\section*{Resin bleed length through a mould clearance}

I want the distance $L(t)$ that liquid resin travels into a thin parallel clearance of height $c$ while a packing pressure pushes it and cure raises its viscosity $\mu(t)$. The result I derive is
\begin{equation}
L(t)=c\,\sqrt{\frac{P}{6}\int_0^{t}\frac{dt'}{\mu(t')}}\,,\qquad P\gg |p_c| ,
\label{eq:result}
\end{equation}
where $P$ is the packing pressure measured from the gas pressure ahead of the resin and $p_c$ is the capillary pressure. At fixed $P$ and fixed viscosity history, $L$ is proportional to $c$.

\subsection*{Premises and conventions}

I take $x$ along the clearance, with $x=0$ at its mouth, and $z$ across it, with one wall at $z=0$ and the other at $z=c$. The mouth is a straight edge, so nothing depends on the third direction, and I count volumes and forces per unit width along that edge. The clock starts when resin reaches the mouth, so $L(0)=0$. My premises are these.
\begin{enumerate}
\item The walls are rigid, parallel and impermeable, and the resin does not slip on them.
\item The resin is a homogeneous, incompressible Newtonian liquid. All of it has the same cure history, so its viscosity depends on time but not on position.
\item Between the mouth and the front the velocity points along $x$. I use this flow over the whole length $L$, where $L$ is defined by setting the resin volume in the clearance equal to $cL$.
\item I drop gravity and the acceleration term from the momentum balance. I return to the acceleration term below.
\item The pressure at the mouth equals the packing pressure. The gas ahead of the front escapes freely and keeps a constant pressure $p_g$. The difference $P=p(0)-p_g$ is positive and constant.
\item The surface tension $\gamma$ and the contact angles $\theta_1,\theta_2$ on the two walls, measured through the resin, are constant.
\end{enumerate}

\subsection*{Velocity across the clearance}

With velocity $u$ along $x$ and none along $z$, incompressibility gives $\partial u/\partial x=0$, so $u=u(z,t)$. The $z$ component of the momentum balance reduces to $\partial p/\partial z=0$, so $p=p(x,t)$. The $x$ component is
\begin{equation}
\frac{\partial p}{\partial x}=\mu(t)\,\frac{\partial^2 u}{\partial z^2}.
\end{equation}
The left side does not depend on $z$ and the right side does not depend on $x$. Both therefore equal a function of time alone, which I call $-G(t)$. The pressure falls linearly along the wetted length, with slope $-G$.

Integrating twice over $z$ gives
\begin{equation}
u=-\frac{G}{2\mu}z^2+Az+B .
\end{equation}
No slip at $z=0$ requires $B=0$, and no slip at $z=c$ requires $A=Gc/(2\mu)$. Hence
\begin{equation}
u(z,t)=\frac{G(t)}{2\mu(t)}\,z\,(c-z).
\end{equation}
The mean velocity over the clearance follows from $\int_0^c z(c-z)\,dz=c^3/6$:
\begin{equation}
\bar u=\frac1c\int_0^c u\,dz=\frac{c^2G}{12\mu}.
\label{eq:mean}
\end{equation}

\subsection*{Pressure at the front}

I need the resin pressure $p_r$ just behind the meniscus. I balance the $x$ forces on the meniscus, treated as a massless film under tension $\gamma$. The resin pushes it forward with force $p_rc$ and the gas pushes it back with force $p_gc$. At each contact line the film is pulled along its own tangent, away from the film. For a contact angle $\theta_i$ measured through the resin, the forward component of this pull is $\gamma\cos\theta_i$. The sum vanishes:
\begin{equation}
p_rc-p_gc+\gamma(\cos\theta_1+\cos\theta_2)=0 .
\end{equation}
So
\begin{equation}
p_r=p_g-p_c,\qquad p_c=\frac{\gamma(\cos\theta_1+\cos\theta_2)}{c}.
\label{eq:pc}
\end{equation}
A positive $p_c$ lowers the resin pressure at the front and so helps the resin in. The total pressure drop along the resin is $p(0)-p_r=P+p_c$. Since the pressure is linear in $x$,
\begin{equation}
G=\frac{P+p_c}{L}.
\label{eq:G}
\end{equation}

\subsection*{Motion of the front}

The resin volume in the clearance is $cL$ and the inflow is $c\bar u$. Incompressibility makes the growth rate of the first equal to the second, so $dL/dt=\bar u$. With (\ref{eq:mean}) and (\ref{eq:G}),
\begin{equation}
L\,\frac{dL}{dt}=\frac{c^2(P+p_c)}{12\,\mu(t)} .
\label{eq:ode}
\end{equation}
The left side is half the time derivative of $L^2$. This turns the 12 into a 6:
\begin{equation}
\frac{d(L^2)}{dt}=\frac{c^2(P+p_c)}{6\,\mu(t)} .
\end{equation}
I integrate from $L(0)=0$. The pressures are constant and leave the integral, and what remains is the accumulated fluidity
\begin{equation}
\Phi(t)=\int_0^t\frac{dt'}{\mu(t')} .
\end{equation}
The length, with capillarity kept, is
\begin{equation}
L(t)=c\,\sqrt{\frac{(P+p_c)\,\Phi(t)}{6}} .
\label{eq:full}
\end{equation}

The developed flow of premise 3 is least secure while the front is still near the mouth. Suppose that the premises hold from a later time $t_i$, at which the front has reached a depth $L_i$ by some other motion. Integrating from there gives
\begin{equation}
L^2(t)=L_i^2+\frac{c^2(P+p_c)}{6}\int_{t_i}^{t}\frac{dt'}{\mu(t')} .
\end{equation}
The entrance stage thus shifts $L^2$ by a constant, and the relative effect of that constant shrinks as $L^2$ grows.

\subsection*{Dropping the capillary pressure}

I set $\varepsilon=p_c/P$ and write $L_0=c\sqrt{P\Phi/6}$ for the length without capillarity. Equation (\ref{eq:full}) becomes $L=L_0\sqrt{1+\varepsilon}$. For $|\varepsilon|\ll1$ this reduces to $L_0$, which is (\ref{eq:result}). When the resin wets the walls, so that $\varepsilon\ge0$, squaring $1+\varepsilon/2$ shows that
\begin{equation}
1\le\frac{L}{L_0}\le 1+\frac{\varepsilon}{2}.
\label{eq:bound}
\end{equation}
The fractional error of the simple formula is then at most half the pressure ratio.

The same ratio controls the linearity in $c$. By (\ref{eq:pc}), $p_c$ varies as $1/c$, so $L^2$ is proportional to $Pc^2+\gamma(\cos\theta_1+\cos\theta_2)c$. Taking the logarithmic derivative at fixed $P$ and $\Phi$ gives
\begin{equation}
\frac{d\ln L}{d\ln c}=\frac{1+\varepsilon/2}{1+\varepsilon} .
\label{eq:slope}
\end{equation}
This tends to 1 for $\varepsilon\to0$, where the bleed length is linear in the clearance. It tends to $1/2$ for $\varepsilon\to\infty$, where capillarity drives the flow and $L$ grows as $\sqrt c$. The condition $P\gg|p_c|$ is therefore what makes the law linear.

\subsection*{A viscosity that diverges at gelation}

To get a final length I need a viscosity history. I assume the model law
\begin{equation}
\mu(t)=\mu_0\left(1-\frac{t}{t_g}\right)^{-n},\qquad 0\le t<t_g,\quad n\ge1,
\end{equation}
with initial viscosity $\mu_0$ and gel time $t_g$. Substituting $s=t'/t_g$ in the fluidity integral gives
\begin{equation}
\Phi(t)=\frac{t_g}{\mu_0}\int_0^{t/t_g}(1-s)^n\,ds
=\frac{t_g}{(n+1)\mu_0}\left[1-\left(1-\frac{t}{t_g}\right)^{n+1}\right].
\end{equation}
As $t\to t_g$ the bracket tends to 1, and the front stops at
\begin{equation}
L_g=c\,\sqrt{\frac{P\,t_g}{6(n+1)\mu_0}} .
\label{eq:gel}
\end{equation}
A liquid that kept the viscosity $\mu_0$ up to $t_g$ would travel $\sqrt{n+1}$ times as far.

The average that matters is the harmonic mean of the viscosity, $t_g/\Phi(t_g)=(n+1)\mu_0$. The arithmetic mean over the same interval diverges for $n\ge1$. Putting it into the constant-viscosity formula would predict no bleed at all.

The time $t_{1/2}$ at which half the final length is reached follows from $\Phi(t_{1/2})=\Phi(t_g)/4$, because $L^2$ is proportional to $\Phi$:
\begin{equation}
t_{1/2}=t_g\left[1-\left(\tfrac34\right)^{1/(n+1)}\right].
\label{eq:half}
\end{equation}

\subsection*{Size of the dropped acceleration term}

The convective part of the acceleration vanishes because $u$ does not depend on $x$. What I dropped is $\rho\,\partial u/\partial t$, with $\rho$ the resin density. I compare its mean over the clearance with the pressure gradient that I kept, using the derived solution without capillarity:
\begin{equation}
r=\frac{\rho\,|d\bar u/dt|}{G},\qquad \bar u=\frac{c^2P}{12\mu L},\qquad G=\frac{12\mu\bar u}{c^2}.
\end{equation}
The logarithmic derivative of $\bar u$ is $-(\dot L/L+\dot\mu/\mu)$, where a dot means $d/dt$. Equation (\ref{eq:ode}) with $p_c=0$ gives $\dot L/L=c^2P/(12\mu L^2)$. For a viscosity that does not fall with time,
\begin{equation}
r=\frac{\rho c^2}{12\mu}\left(\frac{c^2P}{12\mu L^2}+\frac{\dot\mu}{\mu}\right).
\label{eq:r}
\end{equation}
In the assumed cure law $\mu\ge\mu_0$, and
\begin{equation}
\frac{\dot\mu}{\mu^2}=\frac{n}{\mu_0t_g}\left(1-\frac{t}{t_g}\right)^{n-1}\le\frac{n}{\mu_0t_g} .
\end{equation}
Once the front is at least one clearance deep, $L\ge c$, both terms are bounded for the rest of the flow:
\begin{equation}
r\le\frac{\rho c^2P}{144\mu_0^2}+\frac{\rho c^2n}{12\mu_0t_g}.
\label{eq:rbound}
\end{equation}

\subsection*{Illustration: a gap under an exposed copper pad}

I take an exposed-pad package with a gap of 2 micrometres between the copper pad and the mould face. The pad and the mould enter as the two rigid walls. The resin is a model liquid, and all the following parameters are assumed: packing pressure $P=$ 7 MPa above the gas pressure, initial viscosity $\mu_0=$ 5 Pa\,s, gel time $t_g=$ 20 s, exponent $n=$ 2, surface tension $\gamma=$ 0.03 N/m and density $\rho=$ 1500 kg/m$^3$. I also assume that both contact angles are zero, which gives the largest capillary pressure for this surface tension.

The accumulated fluidity up to gelation is $\Phi(t_g)=t_g/[(n+1)\mu_0]=$ 1.33 Pa$^{-1}$. Equation (\ref{eq:gel}) then gives the bleed length
\begin{equation}
L_g=c\,\sqrt{\frac{P\,\Phi(t_g)}{6}}=2.494\ \text{mm}.
\end{equation}
By (\ref{eq:half}), half of this length is reached after 1.83 s.

How much does cure hold the front back on the way to gelation? The bleed length without capillarity is plotted against $\sqrt{t/t_g}$ for the curing resin and for a liquid that keeps the viscosity $\mu_0$, both with $c=$ 2 micrometres, $P=$ 7 MPa, $\mu_0=$ 5 Pa\,s and $t_g=$ 20 s, and with $n=$ 2 for the curing resin. The two start out together, but the curing resin gradually falls behind and levels off at $L_g$, while the liquid of constant viscosity continues along a straight line to 4.32 mm at $t_g$.

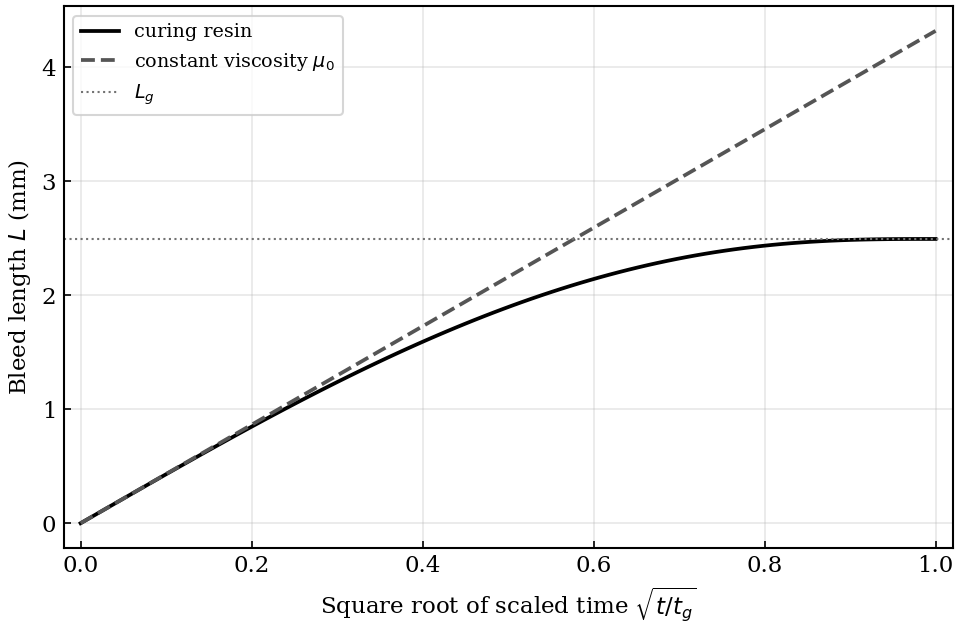

The capillary pressure is $p_c=2\gamma/c=$ 30 kPa, which is less than a hundredth of $P$. Keeping it in (\ref{eq:full}) gives 2.500 mm, within the bound (\ref{eq:bound}). The local exponent (\ref{eq:slope}) is 0.9979, so the length is close to linear in the gap. The slope $L_g/c$ corresponds to 1.25 mm of bleed per micrometre of clearance.

The bound (\ref{eq:rbound}) on the acceleration ratio is 1.2 × 10⁻⁵, so from a depth of one clearance onward the dropped term is less than a ten-thousandth of the pressure gradient. The final length is more than a thousand clearances. For this model resin, halving the gap at the same pressure and cure history would halve the bleed length given by (\ref{eq:gel}).